Chlorine atoms drift into a straight cylindrical hole, ten times as deep as it is wide, whose floor is being etched with the help of ions. In a steady-state model with inert walls, most floor sites are already occupied, so an atom striking the floor usually leaves again. The drawing shows the computed neutral fluxes as band widths; $\Gamma_n$ enters the mouth and $\Gamma_b$ strikes the floor, repeat visits included.

**Problem.** Using a ruler only, find (a) how often an atom that reaches the floor strikes it on average, (b) the chance that it is eventually consumed there, and (c) the reaction probability $S$ per strike.

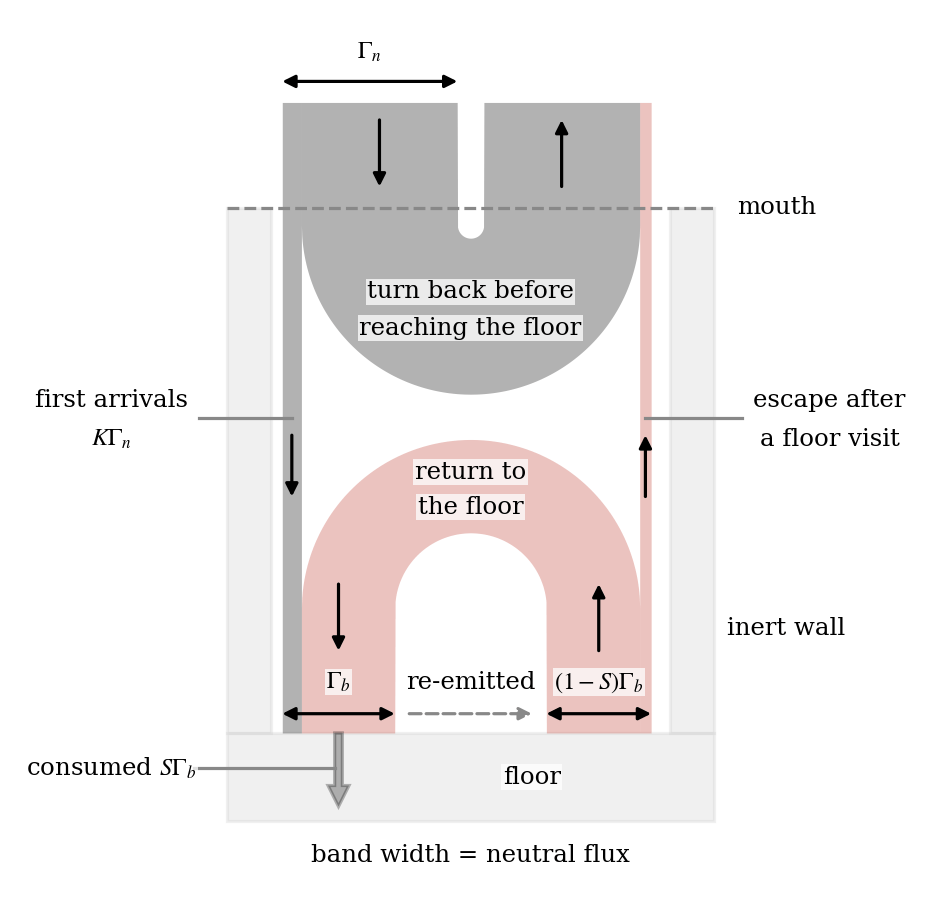

**Solution.**

(a) Look at the lower left, where the $\Gamma_b$ arrow spans two bands. The thin grey strip holds atoms on their first visit; the pink band holds atoms coming back. Dividing the whole arrow by the grey strip gives the mean number of strikes, $m\approx 6$.

The same number follows from a series. Let $q$ be the pink share of the arrow. Each strike leads on average to $q$ further strikes, so

$$m=1+q+q^2+\dots=\frac{1}{1-q}.$$

Since $1-q$ is the grey share, laying the two bands side by side has already summed the series: the grey strip is the first strike, and the pink arch contains the second, third and all later strikes at once.

(b) Now compare the thin strips along the two walls. The left one carries atoms down to their first strike, the right one carries out those that escape afterwards. With inert walls, the missing width can only have gone into the floor. Divided by the left strip's width, it gives a consumed fraction of about 0.4.

(c) That fraction is collected over $m$ strikes, each consuming a share $S$ on average:

$$S\approx\frac{0.4}{6}\approx0.07.$$

A floor that takes only about one atom in fifteen per strike thus ends up keeping two in five of those that reach it. The hole makes escape difficult, and so gives a weakly reactive surface repeated chances.